# The coupling matrix C of MP2-F12 theory

**Conventions.** Atomic units are used. The reference is a closed-shell Hartree–Fock determinant in a finite orbital basis. Its Hermitian Fock operator $F$ acts on the whole one-electron Hilbert space, which is split into three orthogonal parts.

| Part | Orthonormal orbitals | Projector |
|---|---|---|
| occupied | $i,j,k,l,m,n$ | $O$ |
| virtual, inside the orbital basis | $a,b$ | $V$ |
| complementary, outside the orbital basis | $a'$ | $P'=1-O-V$ |

The projector on the orbital basis is $P=O+V$, and the orbitals $a'$ are a complete set in the range of $P'$. We write $F_{pq}=\langle p|F|q\rangle$ and take $F\phi_p$ to be square integrable for each orbital of the basis. The orbitals are canonical: $F_{pq}=\varepsilon_p\delta_{pq}$ when both $p$ and $q$ belong to the orbital basis, with $\varepsilon_a>\varepsilon_i$. This places no condition on the elements $F_{a'p}$.

Pair kets are plain products of spatial orbitals, $|pq\rangle=\phi_p(1)\phi_q(2)$, and a subscript 1 or 2 names the electron on which an operator acts. The correlation factor $f=f(r_{12})$ is real, has a bounded derivative and obeys $|f|\le f_{\max}$. The geminal functions are $Q_{12}f|kl\rangle$, and the three ansätze are defined by

$$Q^{(1)}_{12}=(1-P_1)(1-P_2),\qquad Q^{(2)}_{12}=(1-O_1)(1-O_2),\qquad Q^{(3)}_{12}=Q^{(2)}_{12}(1-V_1V_2).$$

The coupling matrix is

$$C_{kl,ab}=\langle kl|f\,Q_{12}(F_1+F_2)|ab\rangle ,\tag{1}$$

with a superscript on $C$ for the ansatz.

## Problem 1. The projectors in blocks

Express the three projectors through $V$ and $P'$, and find their action on a virtual pair $|ab\rangle$.

**Solution.** Since $1-P=P'$,

$$Q^{(1)}_{12}=P'_1P'_2.\tag{2}$$

Since $1-O=V+P'$,

$$Q^{(2)}_{12}=V_1V_2+P'_1V_2+V_1P'_2+P'_1P'_2 .$$

The four terms are mutually orthogonal projectors, because $VP'=0$. The factor $1-V_1V_2$ removes the first and leaves the other three:

$$Q^{(3)}_{12}=P'_1V_2+V_1P'_2+P'_1P'_2,\qquad Q^{(2)}_{12}=Q^{(3)}_{12}+V_1V_2.\tag{3}$$

Ansatz 1 thus keeps pairs with both electrons outside the orbital basis. Ansatz 3 also keeps the mixed pairs, with one electron virtual and one complementary.

Each term of $Q^{(1)}_{12}$ and $Q^{(3)}_{12}$ contains a factor $P'$, which annihilates a virtual orbital. Hence

$$Q^{(1)}_{12}|ab\rangle=Q^{(3)}_{12}|ab\rangle=0,\qquad Q^{(2)}_{12}|ab\rangle=|ab\rangle.\tag{4}$$

## Problem 2. Where C enters

Take real orbitals and ansatz 1 or 3. For a fixed occupied pair $ij$, insert

$$|\psi\rangle=\sum_{ab}t_{ab}|ab\rangle+\sum_{kl}c_{kl}\,Q_{12}f|kl\rangle$$

with real amplitudes into the Hylleraas pair functional

$$J=\langle\psi|F_1+F_2-\varepsilon_i-\varepsilon_j|\psi\rangle+2\langle\psi|r_{12}^{-1}|ij\rangle .$$

Identify the block that couples $t$ to $c$, and find the stationary value of $J$.

**Solution.** In canonical orbitals the block between virtual pairs is a diagonal matrix $D$ with the positive entries $D_{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j$. Define further

$$K_{ab}=\langle ab|r_{12}^{-1}|ij\rangle,\qquad W_{kl}=\langle kl|f\,Q_{12}\,r_{12}^{-1}|ij\rangle,$$

$$B_{kl,mn}=\langle kl|f\,Q_{12}(F_1+F_2-\varepsilon_i-\varepsilon_j)Q_{12}f|mn\rangle .$$

The mixed block is

$$\langle kl|f\,Q_{12}(F_1+F_2-\varepsilon_i-\varepsilon_j)|ab\rangle=C_{kl,ab}-(\varepsilon_i+\varepsilon_j)\langle kl|f\,Q_{12}|ab\rangle .$$

The last term vanishes by (4). The mixed block is therefore $C$, the same matrix for every pair $ij$, and

$$J=t^{T}Dt+2c^{T}Ct+c^{T}Bc+2t^{T}K+2c^{T}W .$$

Stationarity with respect to $t$ gives $t=-D^{-1}(K+C^{T}c)$. Substituting this back,

$$J=-K^{T}D^{-1}K+c^{T}\tilde Bc+2c^{T}\tilde W,$$

$$\tilde B=B-CD^{-1}C^{T},\qquad \tilde W=W-CD^{-1}K .$$

If $\tilde B$ is invertible, the stationary point is $c=-\tilde B^{-1}\tilde W$, and

$$J_{\rm stat}=-K^{T}D^{-1}K-\tilde W^{T}\tilde B^{-1}\tilde W.\tag{5}$$

The first term is the value of the functional without geminals. For $C=0$ the amplitudes $t$ keep their conventional values $-D^{-1}K$, and the geminal term becomes $-W^{T}B^{-1}W$. The two sets of amplitudes can then be determined separately.

## Problem 3. Ansatz 1

Show that $C^{(1)}$ vanishes without any assumption about the elements $F_{a'p}$.

**Solution.** The operator $F_1+F_2$ changes one orbital at a time:

$$(F_1+F_2)|ab\rangle=|F\phi_a,\phi_b\rangle+|\phi_a,F\phi_b\rangle .$$

Applying (2),

$$Q^{(1)}_{12}(F_1+F_2)|ab\rangle=|P'F\phi_a,P'\phi_b\rangle+|P'\phi_a,P'F\phi_b\rangle .$$

The first term contains $P'\phi_b=0$ and the second contains $P'\phi_a=0$. Therefore

$$C^{(1)}_{kl,ab}=0.\tag{6}$$

In each term one electron stays inside the orbital basis, whereas $Q^{(1)}_{12}$ requires both to be outside. The ket vanishes before $f$ acts, so (6) is an identity for any orbital basis and any correlation factor.

## Problem 4. Ansatz 3

Reduce $C^{(3)}$ to two-electron integrals over $f$ and Fock matrix elements. Obtain $C^{(2)}$ from the result.

**Solution.** Insert $1=P+P'$ in front of $F\phi_a$. The canonical condition gives $PF\phi_a=\varepsilon_a\phi_a$, so

$$F\phi_a=\varepsilon_a\phi_a+\rho_a,\qquad \rho_a=P'F\phi_a=\sum_{a'}\phi_{a'}F_{a'a}.\tag{7}$$

We call $\rho_a$ the residual of the virtual orbital $a$. For a pair,

$$(F_1+F_2)|ab\rangle=(\varepsilon_a+\varepsilon_b)|ab\rangle+|\rho_a,\phi_b\rangle+|\phi_a,\rho_b\rangle .$$

The three terms lie in the ranges of $V_1V_2$, $P'_1V_2$ and $V_1P'_2$, respectively. By (3), $Q^{(3)}_{12}$ removes the first and leaves the other two unchanged:

$$Q^{(3)}_{12}(F_1+F_2)|ab\rangle=|\rho_a,\phi_b\rangle+|\phi_a,\rho_b\rangle.\tag{8}$$

Multiply by $\langle kl|f$ and expand the residuals with (7). Because $f$ is bounded, the sum may be taken outside the integral:

$$\boxed{\,C^{(3)}_{kl,ab}=\sum_{a'}\Big[\langle kl|f|a'b\rangle F_{a'a}+\langle kl|f|aa'\rangle F_{a'b}\Big]\,}\tag{9}$$

The coupling comes from the two mixed blocks by which ansatz 3 differs from ansatz 1. The occupied–complementary elements $F_{a'i}$ do not appear, so (9) holds whether or not the generalized Brillouin condition $F_{a'i}=0$ is satisfied.

In ansatz 2 the additional block $V_1V_2$ keeps the first term as well:

$$C^{(2)}_{kl,ab}=C^{(3)}_{kl,ab}+(\varepsilon_a+\varepsilon_b)\langle kl|f|ab\rangle.\tag{10}$$

## Problem 5. The extended Brillouin condition

The extended Brillouin condition (EBC) is the statement that $F_{a'a}=0$ for all $a'$ and $a$.

(a) Find its consequences for $C^{(3)}$ and $C^{(2)}$.

(b) Bound $C^{(3)}$ by the norms $\eta_a=\|\rho_a\|$, and decide in what sense the EBC is necessary.

(c) Bound the error made by restricting the sum in (9) to a finite set of complementary orbitals with projector $X$.

**Solution.** (a) By (7), the EBC is equivalent to $\rho_a=0$ for all $a$. Each virtual orbital is then an eigenfunction of the full operator $F$. Every term of (9) contains a factor that the EBC sets to zero, so

$$\text{EBC}\quad\Longrightarrow\quad C^{(3)}=0 .$$

By (10), ansatz 2 retains $C^{(2)}_{kl,ab}=(\varepsilon_a+\varepsilon_b)\langle kl|f|ab\rangle$ under the same condition.

(b) The two kets on the right of (8) are orthogonal, since their overlap is $\langle\rho_a|\phi_a\rangle\langle\phi_b|\rho_b\rangle=0$. Hence

$$\big\|Q^{(3)}_{12}(F_1+F_2)|ab\rangle\big\|^2=\eta_a^2+\eta_b^2.\tag{11}$$

The norm of $f|kl\rangle$ is at most $f_{\max}$, and the Cauchy–Schwarz inequality gives

$$\big|C^{(3)}_{kl,ab}\big|\le f_{\max}\sqrt{\eta_a^2+\eta_b^2}.\tag{12}$$

Equation (11) shows that the kets (8) vanish for all $ab$ if and only if the EBC holds. A single element of $C^{(3)}$ is the overlap of such a ket with $f|kl\rangle$, and it also vanishes when the two are orthogonal. For an individual element the EBC is thus sufficient but not necessary.

(c) The restriction replaces each $\rho_a$ by $X\rho_a$. The omitted part $\Delta C$ has the form (9) with the residuals $(1-X)\rho_a$, which still lie in the complementary space. The argument of (b) then gives

$$|\Delta C_{kl,ab}|\le f_{\max}\sqrt{\|(1-X)\rho_a\|^2+\|(1-X)\rho_b\|^2}.\tag{13}$$

A finite set that spans the residuals therefore reproduces (9) without error.

## Problem 6. A model in closed form

In a one-dimensional model, let the part of the Fock operator be played by

$$F=-\tfrac12\frac{d^2}{dx^2}+\tfrac12w^2x^2,$$

and let $f=\exp[-\gamma(x_1-x_2)^2]$ with $\gamma>0$. Let $\chi_n$ be the normalized oscillator functions of unit frequency, with positive leading coefficients. Take $\chi_0$ as occupied, $\chi_1$ as virtual and all others as complementary. Find $C_{00,11}$ in the three ansätze, and evaluate it for the assumed model parameters $w$ = 1.2 and $\gamma$ = 0.4.

**Solution.** Parity gives $F_{01}=0$, so the orbitals are canonical. The operator $F$ is the unit-frequency Hamiltonian plus $\tfrac12(w^2-1)x^2$. With $x^2\chi_1=\tfrac32\chi_1+\tfrac{\sqrt6}{2}\chi_3$,

$$F\chi_1=\varepsilon_1\chi_1+F_{31}\chi_3,\qquad \varepsilon_1=\tfrac34(1+w^2),\qquad F_{31}=\tfrac{\sqrt6}{4}(w^2-1).$$

The sum in (9) has a single term, $a'=3$, and the EBC holds if and only if $w^2=1$.

The integrals over $f$ follow from the generating function of the Hermite polynomials in the form

$$\chi_0(x)\sum_n\chi_n(x)\frac{s^n}{\sqrt{n!}}=\pi^{-1/2}\exp\!\big[-(x-s/\sqrt2)^2\big].$$

The right side is a normal distribution of mean $s/\sqrt2$ and variance $\tfrac12$. With parameters $s_1$ and $s_2$ for the two electrons, $x_1-x_2$ is normally distributed with mean $(s_1-s_2)/\sqrt2$ and variance 1. Averaging $f$ over this distribution gives

$$\sum_{m,n}\langle00|f|mn\rangle\frac{s_1^m s_2^n}{\sqrt{m!\,n!}}=\frac{\exp[-\kappa(s_1-s_2)^2/2]}{\sqrt{1+2\gamma}},\qquad \kappa=\frac{\gamma}{1+2\gamma}.$$

In the exponential, the coefficient of $s_1s_2$ is $\kappa$ and that of $s_1^3s_2$ is $-\kappa^2/2$. Thus

$$\langle00|f|11\rangle=\frac{\kappa}{\sqrt{1+2\gamma}},\qquad \langle00|f|31\rangle=\langle00|f|13\rangle=-\frac{\sqrt6\,\kappa^2}{2\sqrt{1+2\gamma}} .$$

Equations (6), (9) and (10) now give

$$C^{(1)}_{00,11}=0,\qquad C^{(3)}_{00,11}=-\frac{3\kappa^2(w^2-1)}{2\sqrt{1+2\gamma}},\qquad C^{(2)}_{00,11}=C^{(3)}_{00,11}+\frac{3\kappa(1+w^2)}{2\sqrt{1+2\gamma}} .$$

The model's values, in atomic units, are:

| Case | $F_{31}$ | $C^{(1)}_{00,11}$ | $C^{(3)}_{00,11}$ | $C^{(2)}_{00,11}$ |
|---|---|---|---|---|
| $w$ = 1.2 | 0.269 | 0 | −0.0243 | 0.582 |
| $w=1$ (EBC) | 0 | 0 | 0 | 0.497 |

With $f_{\max}=1$, the bound (12) for the first row is $\sqrt2\,|F_{31}|$ = 0.381, and $|C^{(3)}_{00,11}|$ lies below it.

The curve of ansatz 3 crosses zero exactly at $w=1$, where the EBC holds, in the plot of $C_{00,11}$ against $w$ at fixed $\gamma$ = 0.4. The element of ansatz 1 is zero for every $w$, whether or not the EBC holds. That of ansatz 2 stays positive and keeps the value 0.497 at $w=1$, which comes from the block $V_1V_2$ in (10).

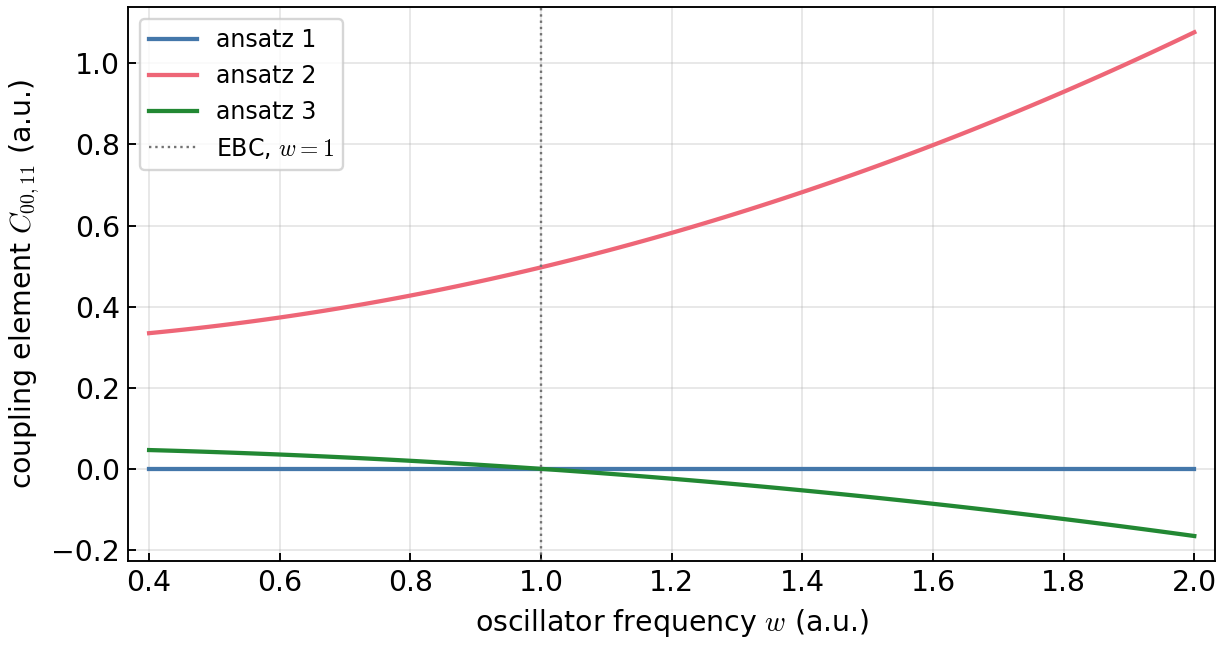

## Problem 7. The residuals of N₂ in cc-pVDZ-F12

Take N₂ with point nuclei at a fixed nonzero separation. The cc-pVDZ-F12 basis is given as 5 s, 5 p and 2 d shells of contracted spherical Gaussians on each atom, all linearly independent. The reference is the symmetry-adapted determinant

$$1\sigma_g^2\,1\sigma_u^2\,2\sigma_g^2\,2\sigma_u^2\,1\pi_u^4\,3\sigma_g^2 .$$

(a) Classify the virtual orbitals by their angular momentum $\lambda$ about the bond axis and their inversion parity.

(b) Decide whether the EBC holds, and find the dimension of the space spanned by the residuals.

**Solution.** (a) A shell of angular momentum $\ell$ supplies one function for each $\lambda$ from $-\ell$ to $\ell$. Each atom carries 30 functions: 12 with $\lambda=0$, 7 for each of $\lambda=\pm1$, and 2 for each of $\lambda=\pm2$. A function and its inversion image on the other atom form one gerade and one ungerade combination. Subtracting the occupied orbitals gives the following counts for each single value of $\lambda$.

| Symmetry | $\lambda$ | Basis | Occupied | Virtual |
|---|---|---|---|---|
| $\sigma_g$ | 0 | 12 | 3 | $g_0$ = 9 |
| $\sigma_u$ | 0 | 12 | 2 | $u_0$ = 10 |
| $\pi_g$ | ±1 | 7 | 0 | $g_1$ = 7 |
| $\pi_u$ | ±1 | 7 | 1 | $u_1$ = 6 |
| $\delta_g$ | ±2 | 2 | 0 | $g_2$ = 2 |
| $\delta_u$ | ±2 | 2 | 0 | $u_2$ = 2 |

Of the 60 orbitals, 7 are occupied and 53 are virtual.

(b) Let $\phi$ be any nonzero linear combination of virtual orbitals. As a finite sum of polynomials times Gaussians it is analytic. Let $r$ be the distance from one nucleus, of charge $Z$. Near that nucleus,

$$F\phi=-\frac{Z}{r}\,\phi+\text{a smooth function},$$

where smooth means infinitely differentiable. The kinetic term and the attraction to the other nucleus are smooth there. So are the Coulomb and exchange terms, which contain potentials of smooth, rapidly decaying orbital products.

Suppose that $P'F\phi=0$. Then $F\phi$ is a combination of basis functions and is smooth, so $\phi=r\,h$ with a smooth function $h$. Let $T_n$ be the lowest nonvanishing homogeneous Taylor polynomial of $\phi$ about the nucleus, of degree $n$. The case $n=0$ is excluded, because $r\,h$ vanishes at the nucleus. For $n\ge1$, comparison of the leading terms requires

$$T_n=r\,U_{n-1}$$

with a homogeneous polynomial $U_{n-1}$ of degree $n-1$. Inversion through the nucleus multiplies the left side by $(-1)^n$ and the right side by $(-1)^{n-1}$. This forces $T_n=0$, a contradiction.

Hence $P'F\phi\neq0$. The EBC fails for every virtual orbital of this basis. Moreover, the map $P'F$ is one-to-one on the virtual space, so the residuals span a space of dimension 53.

## Problem 8. The matrix C for N₂ in cc-pVDZ-F12

In the setting of Problem 7, form the geminals from all ordered pairs $kl$ of valence orbitals. The core orbitals $1\sigma_g$ and $1\sigma_u$ generate no geminals but remain in $O$. Find the size of $C$, the complementary orbitals needed in (9), and the number of elements that can be nonzero in ansätze 1 and 3.

**Solution.** There are 5 valence orbitals. The matrix has 25 rows and 2809 columns, or 70225 elements.

*Complementary orbitals.* The occupied space and the orbital basis are both invariant under rotations about the bond axis and under inversion. Hence $F$ and $P'$ commute with these operations, and $\rho_a$ has the same $\lambda$ and parity as $\phi_a$. In a symmetry-adapted complementary set, $F_{a'a}$ vanishes unless $a'$ shares both labels with $a$. No virtual orbital has $|\lambda|>2$, so complementary orbitals with $|\lambda|\ge3$ contribute nothing to (9).

By (13) and Problem 7(b), the 53 functions obtained by orthonormalizing the residuals within each symmetry reproduce the whole sum. With this choice, the sum over $a'$ that accompanies a given virtual orbital has as many terms as there are virtual orbitals of its symmetry, for example 9 for $\sigma_g$.

*Selection rule.* The factor $f(r_{12})$ is unchanged when both electrons are rotated or inverted together. With parities $p=\pm1$, a nonzero element of (9) therefore requires

$$\Lambda\equiv\lambda_k+\lambda_l=\lambda_a+\lambda_b,\qquad p_kp_l=p_ap_b .$$

The number of ordered pairs in a block is the sum of the products of orbital counts whose labels combine to the block's labels. The formulas below give the virtual pairs with the counts of Problem 7. They give the valence pairs with $g_0$ = 2, $u_0$ = 1, $u_1$ = 1 and the other counts zero.

| $\Lambda$, parity | Ordered pairs | Pairs $kl$ | Pairs $ab$ | Elements |
|---|---|---|---|---|
| 0, g | $g_0^2+u_0^2+2(g_1^2+u_1^2+g_2^2+u_2^2)$ | 7 | 367 | 2569 |
| 0, u | $2(g_0u_0+2g_1u_1+2g_2u_2)$ | 4 | 364 | 1456 |
| ±1, g | $2(g_0g_1+g_1g_2+u_0u_1+u_1u_2)$ | 2 | 298 | 596 |
| ±1, u | $2(g_0u_1+g_1u_0+g_1u_2+g_2u_1)$ | 4 | 300 | 1200 |
| ±2, g | $2g_0g_2+g_1^2+2u_0u_2+u_1^2$ | 1 | 161 | 161 |

No valence pair belongs to any other block. The last three rows count twice, once for each sign of $\Lambda$, so the selection rule admits 7939 elements, or 11.3 % of the matrix.

*Result.* In ansatz 1 all 70225 elements vanish by (6), and the conventional and geminal amplitudes decouple although the EBC fails.

In ansatz 3, symmetry makes 62286 elements vanish. The remaining 7939 are given by (9) and enter the pair functional (5) through $\tilde B$ and $\tilde W$. They would all vanish under the EBC, but every virtual orbital of N₂ in cc-pVDZ-F12 has a nonzero residual. Setting $C=0$ for this molecule and basis is thus an identity in ansatz 1 and an additional assumption in ansatz 3.